WAFER-BOW LIMIT ON THE NUMBER OF LAYERS

A stack of N layer pairs on the front of a wafer pulls on one face and bends it. A nitride film on the back pulls on the other face and bends it the opposite way. This section derives the largest N that a bow limit b permits, first for an uncut stack and then for a stack divided by slits.

1. Premises and conventions

The wafer is a circular plate of radius a and thickness ts, linearly elastic and isotropic, with Young's modulus E and Poisson's ratio ν. Its biaxial modulus is

M = E/(1 − ν).

It is free of external loads, gravity included. Deflections follow linear plate theory: normals to the mid-plane remain straight and normal, and the stretching of the mid-plane by the deflection itself is left out.

The coordinate z runs from the mid-plane, z = 0, towards the front face, z = ts/2. The deflection w is positive towards the front. Tensile stress is positive.

A film's force per unit length is its stress integrated over its thickness. The front stack carries Fx and Fy along the x and y axes, with no shear force in these axes. The back film is uncut and carries the same force B in every direction. For an uncut stack Fx = Fy = Nq, where q is the sum of stress times thickness over the layers of one pair. The case q > 0 is treated, with B ≥ 0; for q < 0 all signs of force and deflection are reversed.

The thin-film limit is used: the film thicknesses tend to zero relative to ts while their forces are held fixed. Section 3 shows what drops out in this limit.

The bow is the largest value of |w − w(centre)| on the wafer. It must not exceed b.

2. Curvature from the balance of forces and moments

Let the curvatures be κx = ∂²w/∂x² and κy = ∂²w/∂y², both uniform. The strains in the wafer are then

εx = ex − zκx,  εy = ey − zκy,

where ex and ey are the mid-plane strains. Since the faces of a thin plate carry no normal stress, Hooke's law gives

σx = [E/(1 − ν²)](εx + νεy),

and the same with x and y exchanged.

No load acts on the edge, so the total force and the total moment per unit length vanish on every cross-section. The film forces act at z = ts/2 and z = −ts/2. Along x this means

∫σx dz + Fx + B = 0,
∫σx z dz + (ts/2)(Fx − B) = 0,

with both integrals running from −ts/2 to ts/2. In the second integral the mid-plane strains cancel because ∫z dz = 0, and ∫z² dz = ts³/12. Therefore

κx + νκy = 6(1 − ν²)(Fx − B)/(E ts²),
κy + νκx = 6(1 − ν²)(Fy − B)/(E ts²).

Subtracting ν times the second line from the first leaves (1 − ν²)κx on the left. Division by 1 − ν² gives

κx = 6[(Fx − B) − ν(Fy − B)]/(E ts²).

Now insert E = (1 − ν)M and define the effective bending forces

Gx = (Fx − νFy)/(1 − ν),  Gy = (Fy − νFx)/(1 − ν).

The terms in B combine to B(1 − ν)/(1 − ν) = B, so that

κx = 6(Gx − B)/(M ts²),  κy = 6(Gy − B)/(M ts²).  (1)

A direction-dependent film force thus enters through Gx and Gy. Each curvature contains the forces along both axes, because the wafer contracts sideways when it is stretched.

3. What the thin-film limit removes

Take an uncut stack with Fx = Fy = F. The force balance gives the mid-plane strain e = −(F + B)/(M ts), and (1) gives κ = 6(F − B)/(M ts²). The strain at the front face is therefore

e − tsκ/2 = −(F + B)/(M ts) − 3(F − B)/(M ts) = −(4F − 2B)/(M ts).

A front stack of total thickness H and biaxial modulus Mf follows this strain, and to first order its force changes by

−(Mf H/(M ts))(4F − 2B).

This change tends to zero with H/ts at fixed F and B. The moment of the front stack about the mid-plane tends to (ts/2)F, because the force of each layer is held fixed and acts between ts/2 and ts/2 + H. The back film obeys the same argument with the two faces exchanged. In the limit each pair therefore contributes the same q, whatever the number of pairs already present, and the forces of the pairs add to Nq.

4. Bow and the limit without a back film

Integrating the uniform curvatures from the centre, where the slope is set to zero, gives

w − w(centre) = (κx x² + κy y²)/2.

At the edge, x = a cos θ and y = a sin θ, so the deflection is

(a²/2)(κx cos²θ + κy sin²θ).

This is a weighted mean of κx and κy, multiplied by a²/2. Its extremes lie on the two axes. At a smaller radius r every deflection is reduced by the factor r²/a². Hence

bow = (a²/2) max(|κx|, |κy|).  (2)

For an uncut stack Gx = Gy = Nq. Without a back film, (1) and (2) yield

bow = 3Nqa²/(M ts²).

It is useful to express the bow limit as a force per unit length,

C = bM ts²/(3a²).  (3)

The condition bow ≤ b then reads Nq ≤ C, or

N ≤ C/q = bM ts²/(3qa²).

The largest permitted N is the integer part of the right-hand side.

5. The limit with a back film

With the back film present, (1) to (3) turn the bow condition into

|Gx − B| ≤ C and |Gy − B| ≤ C.  (4)

Let the back film be deposited first and the N pairs after it, and let the limit apply after the back film, after each complete pair, and after the slits are finished. With n pairs in place and no slits, (4) is

|nq − B| ≤ C,  n = 0, 1, …, N.

The quantity nq − B rises steadily with n, so its first and last values decide. The first value, −B, requires

B ≤ C.  (5)

The last value, Nq − B, requires

N ≤ (C + B)/q.  (6)

The back film bends the bare wafer by up to b in one direction, and the stack then carries it through the flat state to b in the other. The best choice under (5) is B = C, which gives N ≤ 2C/q. A back film deposited before the stack can thus at most double the bound C/q.

6. Forces in a stack cut by slits

Parallel slits along x now cut the stack, but not the wafer, into long ribs. The spacing L of the slits is small compared with a, and the slit width is left out relative to L. The slit walls are free of traction. The films keep their composition and their built-in strains. Every layer j is isotropic with its own Young's modulus Ej, and its Poisson's ratio is taken equal to the wafer's ν.

Fx and Fy now denote averages over one slit spacing. These averages enter (1), because the equations of section 2 are linear and may be averaged over a spacing.

Before cutting, layer j has the biaxial stress σj and hence the elastic strain (1 − ν)σj/Ej along x. Far from its ends a rib looks the same at every x, and it stays bonded to the wafer. Its strain along x is therefore held by the wafer, whose own change of strain drops out in the thin-film limit. With sx, sy and sz as the normal stresses after cutting,

sx − νsy − νsz = (1 − ν)σj.

Integrate this over the cross-section of a rib and divide by L. The right-hand side becomes (1 − ν)Nq. The term in sz vanishes: the part of a rib above any height has a free top and free walls, so vertical equilibrium makes the integral of sz across the rib zero at that height. What remains is

Fx = (1 − ν)Nq + νFy.  (7)

Across the slits, write

Fy = λNq,  0 ≤ λ ≤ 1,

where λ is the retained fraction of the transverse force. The uncut stack has λ = 1. The value of λ belongs to the finished rib and may depend on N.

Inserting (7) into the definitions of Gx and Gy gives

Gx = (1 − ν)Nq/(1 − ν) = Nq,

Gy = [(1 − ν²)λ − ν(1 − ν)]Nq/(1 − ν) = [(1 + ν)λ − ν]Nq.

With the abbreviation

s = 1 − (1 + ν)(1 − λ),  (8)

the second result is Gy = sNq, with s ≤ 1.

The curvature along the slits is the same before and after cutting. The force Fx falls, but the opposing contribution νFy falls by the same amount. The curvature across the slits changes, because Gy drops from Nq to sNq.

7. Bowl or saddle

The wafer is a saddle when κx and κy have opposite signs. By (1), with s < 1, this happens when

sNq < B < Nq.  (9)

Without a back film, B = 0, and (9) requires s < 0, that is λ < ν/(1 + ν). For λ above this value the slits alone produce an elongated bowl. A back film subtracts the same B from both bending forces, and once B lies between them the bowl becomes a saddle.

8. The layer limit for the slit wafer

Along the slits, (4) is |Nq − B| ≤ C, which the uncut wafer has already met. Across the slits it is |sNq − B| ≤ C. The upper side follows from s ≤ 1 and (6). The lower side, B − sNq ≤ C, follows from (5) when s ≥ 0. Therefore

N_max = integer part of (C + B)/q,  for 0 ≤ B ≤ C and s ≥ 0,  (10)

with C = bM ts²/(3a²).

For s < 0 the lower side adds the condition N ≤ (C − B)/(|s|q).

If the limit applies to the finished wafer alone, B is no longer bound by (5). Adding Nq − B ≤ C and B − sNq ≤ C eliminates B:

N ≤ 2C/[(1 − s)q] = 2C/[(1 + ν)(1 − λ)q],  λ < 1.  (11)

Equality is reached with B = (1 + s)Nq/2, where κx = −κy. No uniform back film can pass this bound, since B cancels from the difference of the two curvatures.

9. Numerical illustration: a wafer with a backside nitride film

Consider a model wafer of radius 150 mm and thickness 0.775 mm with a bow limit of 0.15 mm. Its biaxial modulus is assumed to be 180 GPa and its Poisson's ratio 0.2. By (3) the limit corresponds to the force

C = 240 N/m.

Each pair consists of a nitride layer of 25 nm with an assumed stress of 120 MPa and an oxide layer of 30 nm with an assumed stress of −40 MPa. The sum of stress times thickness is

q = 1.80 N/m.

Without a back film the limit is the integer part of C/q, which is 133 pairs.

The backside nitride film is 250 nm thick with an assumed tensile stress of 800 MPa. It carries

B = 200 N/m,

which satisfies B ≤ C. Before the stack is deposited, the edge stands at −0.125 mm relative to the centre. Equation (10) now gives

N_max = 244 pairs.

For the slits, assume a retained fraction λ = 0.5. Equation (8) gives s = 0.400, which is positive, so (10) applies. With N_max pairs the edge deflections relative to the centre are

along the slits: (3a²/(M ts²))(Nq − B) = 0.149 mm,
across the slits: (3a²/(M ts²))(sNq − B) = −0.0152 mm.

Both magnitudes are below the limit, and the opposite signs show a saddle. One more pair would exceed the limit along the slits. The stack's thickness is 0.0173 of the wafer's, and the layer counts are the model's results at leading order in this ratio.

Equation (10) takes the layer limit from the deflection along the slits, which is plotted here against N together with the deflection across them, for finished wafers with the dimensions, modulus and layer stresses above, B = 200 N/m and λ = 0.5 at every N. The back film lowers the line along the slits without changing its slope, so that it meets the limit +b near N = 245 instead of 133. The line across the slits stays within both limits over the plotted range, and the wafer is a saddle wherever the two lines with the back film lie on opposite sides of zero.

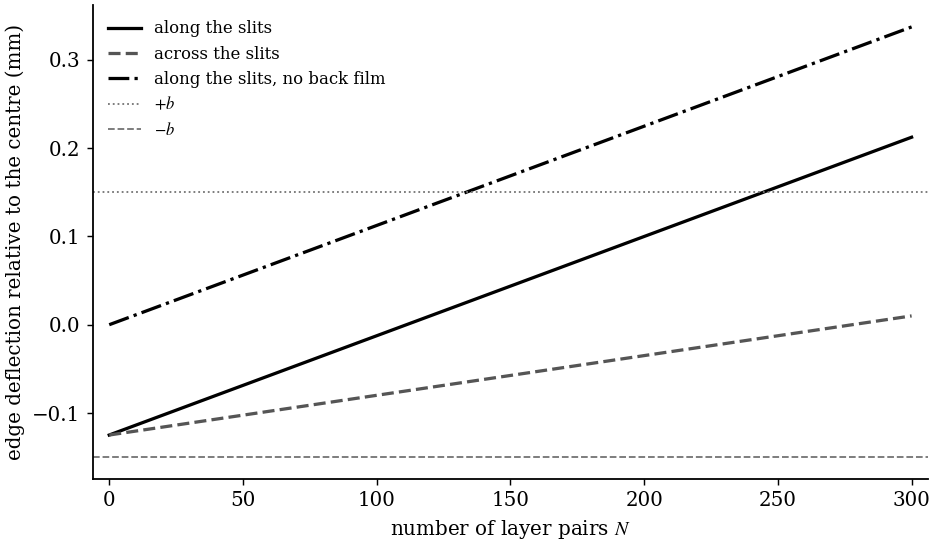

